# Born–Mayer equation of state: limits and scaling

## Premises and result

An ionic crystal with ion charges $\pm ze$ is compressed or stretched uniformly, so its structure is kept and one length, the nearest-neighbour distance $r$, describes it. The energy per ion pair, counted from separated ions at rest, is

$$E(r)=-\frac{A}{r}+B\,e^{-r/\rho},\qquad A=\frac{\alpha z^2e^2}{4\pi\varepsilon_0}.$$

Here $\alpha$ is the Madelung constant referred to $r$, and $B$ and $\rho$ are the strength and range of the repulsion. Thermal and zero-point terms are left out, so $P=-dE/dV$. Pressure is positive in compression. The subscript 0 marks the state $P=0$, and $V$ is the volume per ion pair. We use

$$x=\frac{r}{r_0},\qquad s=\frac{r_0}{\rho},\qquad V=V_0x^3.$$

Equilibrium requires $A/r_0^2=(B/\rho)e^{-s}$. This eliminates $B$:

$$E=\frac{A}{r_0}\left[-\frac1x+\frac1s e^{s(1-x)}\right].$$

With $dV=3V_0x^2\,dx$ the pressure follows:

$$P=\Pi\left[x^{-2}e^{s(1-x)}-x^{-4}\right],\qquad \Pi=\frac{A}{3r_0V_0}.$$

The bulk modulus is $K=-V\,dP/dV=-(x/3)\,dP/dx$, or

$$K=\frac{\Pi}{3}\left[\left(\frac{2}{x^2}+\frac{s}{x}\right)e^{s(1-x)}-\frac{4}{x^4}\right].$$

At $x=1$ this gives

$$K_0=\frac{\Pi(s-2)}{3}=\frac{\alpha z^2e^2(s-2)}{36\pi\varepsilon_0r_0V_0}.$$

Hence $\Pi=3K_0/(s-2)$, and the equation of state is

$$\boxed{P=\frac{3K_0}{s-2}\left[x^{-2}e^{s(1-x)}-x^{-4}\right]}$$

Dividing $dK/dx$ by $dP/dx$ at $x=1$ gives the pressure derivative of the bulk modulus:

$$K_0'=\frac{s^2+3s-12}{3(s-2)}=\frac{s+5}{3}-\frac{2}{3(s-2)}.$$

A positive $K_0$ requires $s>2$, which we assume from here on. "Stable" below means stable against a uniform change of volume.

## Dimensional analysis

The parameters $A$, $B$ and $\rho$ have the dimensions energy × length, energy and length. Three parameters in two dimensions leave one dimensionless group, and the equilibrium condition ties it to $s$:

$$g=\frac{A}{B\rho}=s^2e^{-s}.$$

The reduced pressure $P/\Pi$ therefore depends on $s$ and $x$ alone. For a fixed structure $V_0\propto r_0^3$, so $\Pi\propto z^2/r_0^4$ at fixed $\alpha$. In the CsCl structure the cubic cell of edge $a$ holds one ion pair and $r_0=\sqrt3\,a/2$. Then

$$V_0=\frac{8r_0^3}{3\sqrt3},\qquad K_0=\frac{\sqrt3\,A\,(s-2)}{24\,r_0^4}.$$

Two scaling questions have different answers:

* **Fixed $s$ and $r_0$.** $K_0$ and $P(x)$ are proportional to $A$, hence to $z^2$.
* **Fixed $B$ and $\rho$.** A larger $A$ also shortens the bond. Differentiating $\ln g=2\ln s-s$ gives

$$\frac{d\ln r_0}{d\ln A}=-\frac{1}{s-2},\qquad \frac{d\ln K_0}{d\ln A}=\frac{s^2-s-4}{(s-2)^2}.$$

The second exponent tends to 1 as $1+3/s$ for large $s$. It changes sign at $s=(1+\sqrt{17})/2$. Between $s=2$ and this value, stronger attraction softens the crystal.

## Strength of the repulsion: small and large $g$

The function $s^2e^{-s}$ has its maximum $4e^{-2}$ at $s=2$. An equilibrium with $s>2$ therefore exists for $g<g_*=4e^{-2}$.

**Near the threshold.** With $u=s-2$, expansion of $\ln g$ gives $\ln(g_*/g)=u^2/4+O(u^3)$. Hence

$$s-2\simeq2\sqrt{\ln(g_*/g)}.$$

Since $K_0\propto s-2$ at leading order, the stiffness vanishes as the square root of the distance from the threshold.

**Strong repulsion, $g\to0$.** Write $\Lambda=\ln(1/g)$. The condition becomes $s=\Lambda+2\ln s$, and since $s/\Lambda\to1$,

$$s=\Lambda+2\ln\Lambda+o(1).$$

A large change of $B$ thus moves $s$ logarithmically.

## Range of the repulsion: small and large $s$

**Short range, $s\to\infty$.** At fixed $r_0$, $V_0$ and $A$, the modulus grows as $K_0\simeq A/(9\rho V_0)$, with relative correction $-2/s$. The derivative tends to $K_0'\simeq(s+5)/3$.

The pressure needs a scaled strain, because the exponential changes over $1-x\sim1/s$. Set $y=s(1-x)$ and hold $y$ and $K_0$ fixed:

$$P=\frac{3K_0}{s}\left[e^y-1+\frac2s\left(e^y-1+ye^y-2y\right)+O(s^{-2})\right].$$

The leading term is an exponential repulsion against a constant Coulomb pull. The $1/s$ term carries the change of the Coulomb pull and of the surface area with $x$.

**Long range, $s\to2^+$.** Set $1-x=u\eta$ and hold $\eta$ fixed:

$$P=\Pi u^2(\eta-\eta^2)+O(u^3).$$

The pressure peaks at $\eta=1/2$ with the value $\Pi u^2/4=3K_0u/4$. Compression beyond this point makes the model crystal unstable. The same softening appears as $K_0'\simeq-2/(3u)$.

**Crossover.** The two parts of $K_0'$ cancel when $u^2+7u-2=0$, that is at

$$s=\frac{\sqrt{57}-3}{2}\approx 2.27.$$

Below this value the crystal softens at the onset of compression, and above it the crystal stiffens.

## Strain: small compression to strong compression

Let $\epsilon=1-x$. Expansion about $\epsilon=0$ gives

$$P=3K_0\left[\epsilon+c\,\epsilon^2+O(\epsilon^3)\right],\qquad c=\frac{s^2+4s-14}{2(s-2)}=\frac{s+6}{2}-\frac1{s-2}.$$

For $s>3\sqrt2-2$ the coefficient $c$ is positive. The quadratic term then equals the linear one at $\epsilon_1=1/c$, which approaches $2/(s+6)$ for large $s$.

A second crossover compares the forces. The ratio of repulsive to Coulomb pressure is

$$q(x)=x^2e^{s(1-x)},\qquad P=\Pi x^{-4}(q-1).$$

At $q=2$ the net pressure equals the magnitude of the Coulomb part. If $q(2/s)>2$, exactly one such point, $x_2$, lies between $x=2/s$ and $x=1$, since $q$ falls with $x$ there and reaches $q(1)=1$. For large $s$ this point sits at

$$1-x_2\simeq\frac{\ln2}{s}\left(1+\frac2s\right).$$

**The limit $x\to0$.** The exponential stays finite while the Coulomb term diverges, so $P\simeq-\Pi x^{-4}$. The formula must therefore have a pressure maximum at some $x_m<1$. There $K=0$, or

$$x^2(2+sx)e^{s(1-x)}=4.$$

The logarithm of the left side is concave in $x$, exceeds $\ln4$ at $x=1$, and tends to $-\infty$ at both ends. There are thus two roots, $x_m<1$ and $x_t>1$, and the crystal is stable for $x_m<x<x_t$. When $s\,e^{-s/2}\ll1$, iteration gives

$$x_m\simeq\sqrt2\,e^{-s/2}\left(1+\frac{\sqrt2}{4}s\,e^{-s/2}\right).$$

## Strain: tension

For $x\to\infty$ the Coulomb term remains: $P=-\Pi x^{-4}(1-q)$, with an exponentially small correction $q$. Between this limit and $x=1$ lies the largest tension, at $x_t$. Inserting the condition $K=0$ into $P$ gives

$$P_t=-\frac{\Pi}{x_t^4}\,\frac{sx_t-2}{sx_t+2}.$$

For large $s$ put $x_t=1+y_t/s$ and $L=\ln(s/4)$. The logarithm of the condition is

$$y_t=\ln\frac{s+2+y_t}{4}+2\ln\left(1+\frac{y_t}{s}\right).$$

One iteration yields

$$y_t\simeq L+\frac{2+3L}{s},\qquad P_t\simeq-\frac{3K_0}{s}\left[1-\frac{4L+2}{s}\right].$$

At fixed $K_0$, a shorter repulsion range therefore lowers the ideal tensile limit as $1/s$ at leading order.

## Numbers for CsCl

The inputs are:

* Madelung constant $\alpha=1.763$, with assumed ionic charge number $z=1$.
* Lattice constant $a=4.123$ Å at 300 K (compiled value, Wikipedia).
* Elastic constants $C_{11}=36.4$ GPa and $C_{12}=8.8$ GPa (compiled values, Zhong-Li Liu 2023, temperature not stated).

We identify these data with the static equilibrium state of the model. For a cubic crystal $K_0=(C_{11}+2C_{12})/3$. The range parameter then follows from

$$s=2+\frac{9r_0V_0K_0}{A}.$$

| Quantity | Model value |
|---|---|
| $r_0$ | 3.57 Å |
| $V_0$ | 70.1 Å³ |
| $K_0$ | 18 GPa |
| $s$ | 12.0 |
| $\rho$ | 0.298 Å |
| $B$ | 9.36 × 10⁴ eV |
| $g$ | 9.09 × 10⁻⁴ |
| $\Pi$ | 5.42 GPa |
| $K_0'$ | 5.59 |
| $d\ln K_0/d\ln A$ at fixed $B,\rho$ | 1.28 |

The crossovers and stability limits are:

| Point | $x$ | $P$ (GPa) |
|---|---|---|
| Quadratic term equals linear term | 0.887 | 17.7 |
| Net pressure equals Coulomb magnitude | 0.930 | 7.24 |
| Largest tension | 1.13 | −2.43 |

The pressure maximum of the formula lies at $x_m=0.00360$.

The next table compares the full equation with its expansions. All pressures are in GPa, and "large $s$" includes the $1/s$ correction.

| $x$ | $V/V_0$ | Full | Linear | Quadratic | Large $s$ |
|---|---|---|---|---|---|
| 0.99 | 0.970 | 0.590 | 0.540 | 0.588 | 0.591 |
| 0.96 | 0.885 | 3.11 | 2.16 | 2.93 | 3.09 |
| 0.92 | 0.779 | 9.11 | 4.32 | 7.39 | 8.89 |

In the last row the large-$s$ form is closer to the full pressure than the quadratic form is.

The plot below shows the full pressure and the three expansions for CsCl, with $s=12.0$ and $K_0=18$ GPa held fixed, from compression to tension. On the compression side the large-$s$ form stays near the full curve, while the linear form falls well below it. Under tension the linear form has no minimum, the quadratic form turns back to positive pressure before $x_t$, and the large-$s$ form keeps the minimum but makes it too shallow.

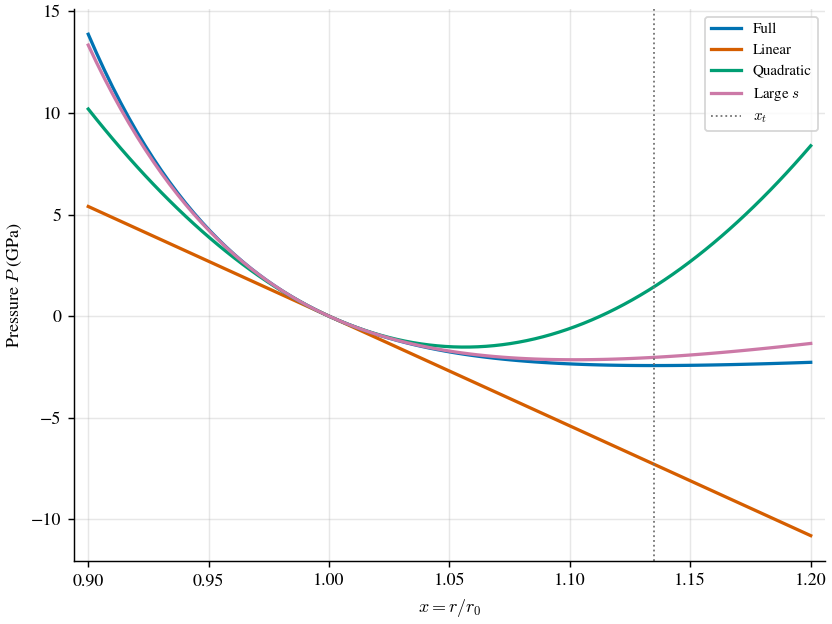

## How input errors propagate

At fixed $r_0$ and $A$, $s-2$ is proportional to $K_0$. A small relative change $\delta$ of $K_0$ therefore changes the derivative by

$$\Delta K_0'=\frac{\delta}{3}\left[(s-2)+\frac{2}{s-2}\right].$$

For CsCl, $\delta=1$ % gives $\Delta K_0'=0.0339$. An error in the lattice constant enters more strongly: at fixed $K_0$ and $A$, $s-2\propto a^4$, so a small relative error in $a$ has four times the effect of the same relative error in $K_0$.